# The Y-function: cancelling mobility attenuation and series resistance

The transfer curve of a field-effect transistor at small drain voltage depends on the low-field mobility, the threshold voltage, the fall of mobility with gate voltage, and the resistance of the contacts. The following problems construct a combination of the current and its slope from which the last two drop out, and then apply it to a model of a few-layer MoS₂ transistor.

The transistor has an n-type channel of width $W$ and length $L$. The source terminal is grounded, $V_G$ and $V_D>0$ are the gate and drain terminal voltages, and the drain current $I$ is counted positive into the drain. No gate current flows. The transconductance is $g_m=\partial I/\partial V_G$ at fixed terminal voltage $V_D$. Three premises define the model.

1. **Charge.** Where the channel potential is $V(y)$, with $y$ running from the source end to the drain end, the mobile electron charge per area has the magnitude $Q=C\,[V_G-V_T-V(y)]$. The gate capacitance per area $C$ and the threshold voltage $V_T$ are constants, and $Q>0$ along the whole channel.
2. **Transport.** The current is a drift current. The mobility is uniform along the channel and equals $\mu=\mu_0/(1+\theta_0u)$, where $u$ is the mean of the values of $V_G-V_T-V$ at the two channel ends. Here $\mu_0$ is the low-field mobility and $\theta_0\ge 0$ the first-order attenuation coefficient.
3. **Contacts.** Ohmic resistances $R_S$ and $R_D$, independent of bias, join the channel to the source and drain terminals. Their sum is $R_{sd}$.

## Problem 1. The channel without its contacts

The ends of the channel are at the potentials $V_1=V(0)$ and $V_2=V(L)$. Find the current.

**Solution.** The drift current is $I=W\mu Q\,dV/dy$, and it is the same at every $y$. Integration along the channel gives

$$IL=W\mu C\int_{V_1}^{V_2}(V_G-V_T-V)\,dV=W\mu C\left(V_G-V_T-\frac{V_1+V_2}{2}\right)(V_2-V_1).$$

The first bracket on the right is the mean overdrive $u$ of premise 2. Inserting the mobility,

$$I=\frac{\beta\,u\,(V_2-V_1)}{1+\theta_0u},\qquad \beta=\mu_0C\,\frac{W}{L}. \tag{1}$$

The gain factor $\beta$ has the unit A/V², and $\theta_0$ has the unit 1/V.

## Problem 2. Adding the contacts

Express $u$ through the terminal voltages. For equal contacts, show that the series resistance changes the attenuation coefficient and leaves the form of the current unchanged. Write down the total resistance.

**Solution.** The channel ends lie at $V_1=IR_S$ and $V_2=V_D-IR_D$. Hence $V_2-V_1=V_D-IR_{sd}$ and

$$u=x+\frac{I\,(R_D-R_S)}{2},\qquad x=V_G-V_0,\qquad V_0=V_T+\frac{V_D}{2}. \tag{2}$$

The gate overdrive $x$ is thus measured from $V_0$, which lies half the drain voltage above the threshold. From here on we take $R_S=R_D=R_{sd}/2$. The drop at the source then raises one end of the channel by as much as the drop at the drain lowers the other, and $u=x$ at any current. Equation (1) becomes

$$I\,(1+\theta_0x)=\beta x\,(V_D-IR_{sd}).$$

This is linear in $I$, with the solution

$$I=\frac{\beta V_D\,x}{1+\theta x},\qquad \theta=\theta_0+\beta R_{sd}. \tag{3}$$

The contacts add $\beta R_{sd}$ to the attenuation coefficient. Since the channel potential does not exceed $V_D$, the condition $Q>0$ is met for $V_G-V_T>V_D$, that is, for $x>V_D/2$. We work in this range throughout.

The total resistance between the terminals is

$$R_{\rm tot}=\frac{V_D}{I}=\frac{1}{\beta x}+\frac{\theta_0}{\beta}+R_{sd}. \tag{4}$$

The first term is the resistance of a channel with the constant mobility $\mu_0$. First-order attenuation acts as a further resistor $\theta_0/\beta$ in series, and this resistor, like $R_{sd}$, does not depend on the gate voltage.

## Problem 3. The cancellation

(a) Show that $Y=I/\sqrt{g_m}$ is independent of $\theta$, and obtain $\mu_0$ and $V_T$ from it. (b) Explain the cancellation with Eq. (4). (c) Find all transfer curves for which $Y$ is a rising straight line in $V_G$.

**Solution.** (a) At fixed $V_D$, derivatives with respect to $V_G$ and $x$ are equal. From Eq. (3),

$$g_m=\beta V_D\,\frac{(1+\theta x)-\theta x}{(1+\theta x)^2}=\frac{\beta V_D}{(1+\theta x)^2}. \tag{5}$$

The current and $\sqrt{g_m}$ each contain one factor $1/(1+\theta x)$, which cancels in their ratio:

$$Y=\frac{I}{\sqrt{g_m}}=\sqrt{\beta V_D}\;x=\sqrt{\beta V_D}\,\left(V_G-V_T-\frac{V_D}{2}\right). \tag{6}$$

No expansion in $\theta x$ was made, so Eq. (6) holds for any size of the attenuation and of the constant series resistance. The graph of $Y$ against $V_G$ is a straight line of slope $s=\sqrt{\beta V_D}$, and its extrapolation meets the voltage axis at $V_0$. Therefore

$$\beta=\frac{s^2}{V_D},\qquad \mu_0=\frac{s^2L}{WCV_D},\qquad V_T=V_0-\frac{V_D}{2}. \tag{7}$$

(b) For any transfer curve with $g_m>0$,

$$\frac{1}{Y^2}=\frac{g_m}{I^2}=-\frac{\partial}{\partial V_G}\frac{1}{I}=-\frac{1}{V_D}\frac{\partial R_{\rm tot}}{\partial V_G}. \tag{8}$$

Thus $Y$ measures the derivative of the total resistance. The two constant terms of Eq. (4) vanish on differentiation, and the remaining term gives $1/Y^2=1/(\beta V_Dx^2)$, which is Eq. (6) again.

(c) Let $Y=sx$ on an interval of positive $x$. Equation (8) reads $d(1/I)/dx=-1/(s^2x^2)$ and integrates to $1/I=1/(s^2x)+b$, with a constant $b$. Hence

$$I=\frac{s^2x}{1+s^2b\,x}.$$

A straight $Y$ line is therefore equivalent to a current of the form (3). It establishes this form, but it does not tell which parts of the device contribute to the constants $s$ and $b$.

## Problem 4. What the cancelled coefficient does, and how to recover it

(a) The tangent to the transfer curve at the overdrive $x$ defines a field-effect mobility $\mu_{FE}=Lg_m/(WCV_D)$ and an intercept $V_{\rm tan}$ on the voltage axis. Compare them with $\mu_0$ and $V_0$. (b) Find $\theta$ once the $Y$ line is known. (c) Separate $\theta_0$ from $R_{sd}$.

**Solution.** (a) The tangent reaches zero current at $V_G-I/g_m$, and Eqs. (3) and (5) give $I/g_m=x(1+\theta x)$. With $V_G=V_0+x$,

$$\mu_{FE}=\frac{\mu_0}{(1+\theta x)^2},\qquad V_{\rm tan}=V_0-\theta x^2. \tag{9}$$

For $\theta>0$ the tangent gives too low a mobility and too low an intercept. Both errors grow with the overdrive. Because $\beta\propto 1/L$, they also grow when the channel is shortened between the same contacts.

(b) The $Y$ line supplies $\beta$ and $V_0$, and with them $x$ at every gate voltage. Solving Eq. (3) for $\theta$ gives

$$\theta=\frac{\beta V_D}{I}-\frac{1}{x}. \tag{10}$$

(c) The replacements $\theta_0\to\theta_0+\beta r$ and $R_{sd}\to R_{sd}-r$ leave Eq. (3) unchanged for any resistance $r$. One transfer curve therefore cannot separate the two quantities. Since $\theta_0\ge0$, it gives the bound $R_{sd}\le\theta/\beta$.

Now take two transistors, A and B, that differ in length and share $W$, $C$, $\mu_0$, $\theta_0$ and $R_{sd}$. Their points $(\beta,\theta)$ lie on the line $\theta=\theta_0+\beta R_{sd}$, whose slope and intercept are

$$R_{sd}=\frac{\theta_A-\theta_B}{\beta_A-\beta_B},\qquad \theta_0=\frac{\beta_A\theta_B-\beta_B\theta_A}{\beta_A-\beta_B}. \tag{11}$$

## Problem 5. Finite voltage steps and noise

The current is read at $V_G\pm h$, with $x-h>V_D/2$, giving the values $I_\pm$. (a) Construct a finite-step form of $Y$ that keeps the cancellation. (b) The two readings have independent errors of standard deviation $\sigma_I$. Find the relative standard deviation of the result to first order in $\sigma_I$.

**Solution.** (a) Equation (8) suggests taking the difference of $1/I$, since a constant drops out of a difference just as it drops out of a derivative. Define

$$\frac{1}{Y_h^2}=\frac{1}{2h}\left(\frac{1}{I_-}-\frac{1}{I_+}\right).$$

By Eq. (4) the bracket equals $[1/(x-h)-1/(x+h)]/(\beta V_D)$, so that

$$Y_h^2=\frac{2h\,I_+I_-}{I_+-I_-}=\beta V_D\,(x^2-h^2). \tag{12}$$

The coefficient $\theta$ is absent at any allowed step. The graph of $Y_h^2$ against $V_G$ is a parabola with its vertex at $V_0$ and the leading coefficient $\beta V_D$, and $Y_h\to Y$ as $h\to0$.

(b) Varying the definition gives

$$\frac{\delta Y_h}{Y_h}=\frac{Y_h^2}{4h}\left(\frac{\delta I_-}{I_-^2}-\frac{\delta I_+}{I_+^2}\right).$$

The variances of independent errors add, and therefore

$$\frac{\sigma_Y}{Y_h}=\frac{Y_h^2\,\sigma_I}{4h}\sqrt{\frac{1}{I_+^4}+\frac{1}{I_-^4}}\;\simeq\;\frac{\sigma_I\,(1+\theta x)^2}{2\sqrt2\,h\,\beta V_D}. \tag{13}$$

The last form is the leading term for $h\ll x$, in which $I_\pm\to I$ and $Y^2/I^2=1/g_m$. Attenuation and series resistance leave the noise-free value of $Y$ unchanged, but at fixed $\sigma_I$ they enlarge its scatter by the factor $(1+\theta x)^2$.

## Problem 6. Contacts that respond to the gate

Relax premise 3: the contacts remain ohmic and equal, but their sum is a function $R_{sd}(x)$. (a) Find $Y$. (b) Treat the case $R_{sd}=R_0+K/x$, with positive constants $R_0$ and $K$. (c) Show how two channel lengths recover $\mu_0$ in this case.

**Solution.** (a) Equation (4) was derived by algebra at one gate voltage, so it still holds. Its derivative now has a second term, and Eq. (8) gives

$$Y=\frac{\sqrt{\beta V_D}\;x}{\sqrt{1-\beta x^2\,dR_{sd}/dx}}, \tag{14}$$

provided the radicand is positive, which is the condition $g_m>0$. The coefficient $\theta_0$ and any constant part of $R_{sd}$ still cancel. A contact resistance that falls with rising gate voltage pushes $Y$ below the line (6).

(b) Here $-\beta x^2\,dR_{sd}/dx=\beta K$ is a constant, so $Y$ remains straight and keeps the intercept $V_0$. The total resistance is

$$R_{\rm tot}=\left(\frac1\beta+K\right)\frac1x+\frac{\theta_0}{\beta}+R_0 .$$

The current therefore has the form (3), with the apparent parameters $\beta^*$ and $\theta^*$ given by

$$\frac{1}{\beta^*}=\frac1\beta+K,\qquad \theta^*=\beta^*\left(\frac{\theta_0}{\beta}+R_0\right)=\theta_0+\beta^*(R_0-\theta_0K). \tag{15}$$

The last step uses $1/\beta=1/\beta^*-K$. The points $(\beta^*,\theta^*)$ of a series of lengths again lie on a line. Neither a straight $Y$ line nor a straight line of $\theta$ against $\beta$ proves that the contact resistance is constant.

(c) Define the length $\ell=\mu_0CWK$. Equation (15) and the mobility $\mu^*$ that Eq. (7) would return become

$$\frac{1}{\beta^*}=\frac{L+\ell}{\mu_0CW},\qquad \mu^*=\mu_0\,\frac{L}{L+\ell}.$$

In the slope of $Y$, the gated part of the contacts acts as an extra channel length $\ell$. It shows itself through an apparent mobility that depends on $L$. If two transistors share $K$, it cancels in the difference of their values of $1/\beta^*$:

$$\mu_0=\frac{L_B-L_A}{CW\,(1/\beta_B^*-1/\beta_A^*)},\qquad \ell=\frac{\mu_0CW}{\beta_A^*}-L_A. \tag{16}$$

## Problem 7. A few-layer MoS₂ transistor with titanium contacts

Two transistors are made on a four-layer film of 2H-MoS₂. Both have the width $W$ = 5 µm, and their lengths are $L_A$ = 0.5 µm and $L_B$ = 2 µm. The gate dielectric has an assumed thickness $t_{ox}$ = 20 nm and an assumed relative permittivity $\varepsilon_{ox}$ = 8. The titanium contacts are modelled as equal, constant resistances, the same in both transistors.

For the film, use the compiled bulk values of the lattice constant, $c$ = 12.294 Å at 300 K (listed in arXiv:1605.07067), and of the static relative permittivity along the $c$ axis, $\varepsilon_s$ = 6.28 (Pike 2018). The 2H cell contains two layers. Assume that the bulk values apply to the film, that the mobile charge lies in its middle plane, and that $C$ is the electrostatic capacitance between this plane and the gate.

The readings below, at $V_D$ = 0.1 V, are synthetic. They were generated from Eqs. (3) and (5) with the assumed values $\mu_0$ = 40 cm²/(V s), $V_T$ = 0.5 V, $\theta_0$ = 0.05 V⁻¹ and $R_{sd}$ = 2 kΩ, so the results describe this model and are not measured properties of MoS₂ or of its contact with titanium.

| $V_G$ (V) | $I$, A (µA) | $g_m$, A (µS) | $I$, B (µA) | $g_m$, B (µS) |
|---|---|---|---|---|
| 2 | 13.106 | 6.2187 | 4.0784 | 2.4086 |
| 3.5 | 20.158 | 3.5541 | 7.2238 | 1.8257 |
| 5 | 24.444 | 2.2966 | 9.6486 | 1.4313 |

(a) Find $C$. (b) Extract $\mu_0$ and $V_T$. (c) Extract $\theta_0$ and $R_{sd}$. (d) Compare with the tangent at the lowest gate voltage. (e) Find the scatter of $Y_h$ for transistor A at the highest gate voltage, with $h$ = 0.1 V and an assumed $\sigma_I$ = 10 nA.

**Solution.** (a) Four layers have the thickness $t=2c$ = 2.46 nm. The dielectric and half the film are capacitors in series:

$$C=\frac{\varepsilon_0}{t_{ox}/\varepsilon_{ox}+t/(2\varepsilon_s)},$$

where $\varepsilon_0$ is the vacuum permittivity. This gives $C$ = 0.3284 µF/cm².

(b) Dividing each current by the root of its transconductance gives $Y$, in units of $(\mu\mathrm{A\,V})^{1/2}$:

| $V_G$ (V) | $Y$, A | $Y$, B |
|---|---|---|
| 2 | 5.2557 | 2.6279 |
| 3.5 | 10.693 | 5.3463 |
| 5 | 16.130 | 8.0648 |

In each column the middle value lies on the line through the outer two. The slope $s$ follows from the outer values, the intercept from $V_0=V_G-Y/s$, and the remaining entries from Eq. (7):

| Quantity | A | B |
|---|---|---|
| $s$ in $(\mu\mathrm{A/V})^{1/2}$ | 3.625 | 1.812 |
| $V_0$ in V | 0.550 | 0.550 |
| $\beta$ in µA/V² | 131.4 | 32.84 |
| $\mu_0$ in cm²/(V s) | 40 | 40 |
| $V_T$ in V | 0.500 | 0.500 |

The two transistors return the same mobility and the same threshold, and neither $\theta_0$ nor $R_{sd}$ was needed to find them. The capacitance enters the mobility, as $\mu_0\propto1/C$, but it does not enter $\beta$ or $V_T$.

(c) Equation (10), applied at the highest gate voltage, gives $\theta_A$ = 0.3128 V⁻¹ and $\theta_B$ = 0.1157 V⁻¹. From Eq. (11), $\theta_0$ = 0.0500 V⁻¹ and $R_{sd}$ = 2 kΩ. The resistance of one contact multiplied by its width is $R_{sd}W/2$ = 5 kΩ µm. The extracted $\mu_0$, $V_T$, $\theta_0$ and $R_{sd}$ equal the assumed values behind the readings.

In transistor A at the highest gate voltage, the contacts take the fraction $IR_{sd}/V_D$ = 48.9 % of the drain voltage. Equation (6) holds there although about half of the applied voltage does not reach the channel.

The gate voltage is varied in the figure at fixed $V_D$ = 0.1 V, $\theta_0$ = 0.05 V⁻¹ and $R_{sd}$ = 2 kΩ, with $Y$ and $I$ scaled by $s=\sqrt{\beta V_D}$ so that $Y/s$ and $I/s^2$ would both equal $x$ for $\theta=0$. Attenuation alone ($R_{sd}=0$) bends the current below this line, and the contacts bend it further, to 66 % of $x$ for B and 42 % for A at $V_G$ = 5 V. For both transistors, $Y/s$ stays on the same straight line $V_G-V_0$.

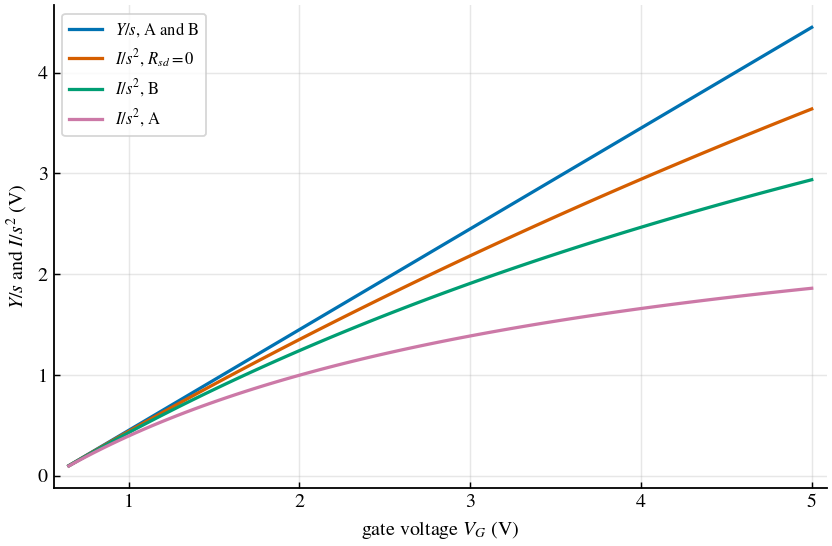

(d) At $V_G$ = 2 V, Eq. (9) gives $\mu_{FE}$ = 18.9 cm²/(V s) for A and 29.3 cm²/(V s) for B. The tangent intercepts are −0.108 V and 0.307 V, against $V_0$ = 0.550 V. The tangent thus assigns different mobilities to two channels of the same film. For the shorter one it returns less than half of $\mu_0$ and an intercept of the wrong sign.

(e) The first form of Eq. (13) gives $\sigma_Y/Y_h$ = 1.54 %. A transistor with the same $\beta$ and with $\theta=0$ would give 0.270 %. The ratio of the two agrees with the small-step factor $(1+\theta_Ax)^2$ = 5.7.

## Problem 8. The same transistors with gated contacts

In a second model of the MoS₂ pair, the titanium contacts follow the law $R_{sd}=R_0+K/x$ with the assumed values $R_0$ = 2 kΩ and $K$ = 4 kΩ V. The channels are unchanged. Both $Y$ lines are straight, and Eqs. (7) and (10) give $\beta_A^*$ = 86.121 µA/V², $\beta_B^*$ = 29.031 µA/V², $\theta_A^*$ = 0.20502 V⁻¹ and $\theta_B^*$ = 0.10226 V⁻¹. Show from these four apparent parameters that the contact resistance is not constant, and recover $\mu_0$, $K$, $\theta_0$ and $R_0$ from them.

**Solution.** The apparent mobilities $\mu^*=\beta^*L/(CW)$ are 26.2 cm²/(V s) for A and 35.4 cm²/(V s) for B. With constant contacts, Eq. (7) would return the common $\mu_0$ for both. The two values differ, so the contact resistance depends on the gate voltage.

Equation (16) gives $\mu_0$ = 40 cm²/(V s), the mobility of Problem 7, and $\ell$ = 0.263 µm. Hence $K=\ell/(\mu_0CW)$ = 4 kΩ V.

By Eq. (15), the line through the two points $(\beta^*,\theta^*)$ has the intercept $\theta_0$ = 0.0500 V⁻¹ and the slope $R_0-\theta_0K$ = 1.80 kΩ. Adding $\theta_0K$ gives $R_0$ = 2 kΩ.

The constant part $R_0$ and the attenuation $\theta_0$ have no effect on either $Y$ line. The gated part $K/x$ lowers the mobility read from a single line by the fraction $\ell/(L+\ell)$, which is 34.4 % for the shorter MoS₂ channel and 11.6 % for the longer one.